Transition-state theory gets an escape rate by counting every outward crossing of the barrier top as an escape. Friction spoils that count, because random kicks can send a particle back. The repair is to start many runs at the top with outward thermal velocities $v_0$, follow each until it settles, and score $+1$ outside and $-1$ in the well. The minus sign offsets outward crossings that belong to no new escape. The mean score $\kappa$ multiplies the transition-state rate. The curves show the calculated contribution of each starting velocity, for a classical particle on a parabolic barrier with memoryless friction. The setting is the damping rate $\gamma$ relative to the barrier frequency $\omega_b$.

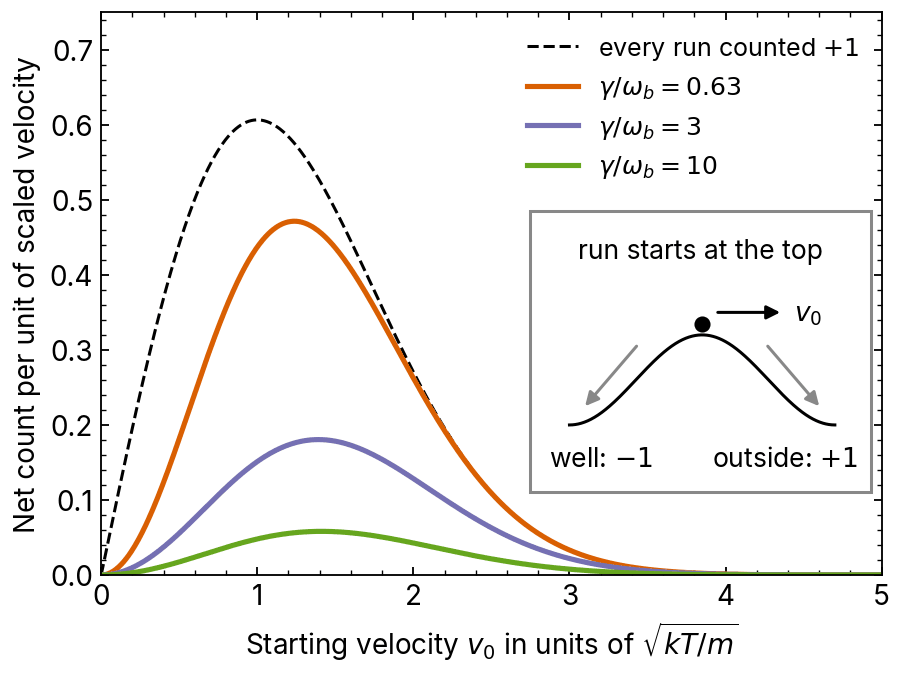

**What carries over.** The supply of starting velocities is the same at every friction: it is the dashed curve, proportional to $v\,e^{-v^2/2}$, with $v$ the scaled velocity on the axis. The area beneath it is 1, so the area under a coloured curve is $\kappa$ itself. Fast starters at the weakest damping also keep their old score. Find where the orange curve merges with the dashed one: beyond that velocity, you could score runs $+1$ without simulating them and hardly change the result.

**What changes.** At any velocity, a coloured height divided by the dashed height is the mean score there. At $v=2$, the green and dashed curves give roughly $0.04/0.27\approx0.15$. A mean score $s$ means that a fraction $(1+s)/2$ settles outside, here a little under 60%. Even at twice the thermal velocity, the starting direction has become a weak bias.

Near the origin the dashed curve rises linearly, while the coloured ones start flat. A slow starter's mean score is itself proportional to $v$, which adds a second factor of $v$. Under strong damping this proportionality extends over nearly all the velocities that matter, and the net count approaches

$$\frac{\omega_b}{\gamma}\sqrt{\frac{2}{\pi}}\;v^2e^{-v^2/2}.$$

Apart from the prefactor, this is Maxwell's distribution of speeds in three dimensions, although the motion here has only one. Compare the positions of the violet and green maxima: more friction now lowers the curve but scarcely moves it.

**What the setting costs.** The limiting shape has a peak height of 0.59 per unit area. Dividing the green peak height by 0.59 therefore gives $\kappa\approx0.10$; for orange, whose shape is different, $\kappa=0.73$. With independent scores of $\pm1$, a relative standard error of 10% needs

$$N=\frac{1-\kappa^2}{(0.1\,\kappa)^2}$$

runs: about 90 for orange, but about 10,000 for green.

Turning the friction down makes sampling cheap, but not indefinitely safe. The starting velocities are thermal only if friction still keeps the well in equilibrium up to the barrier energy.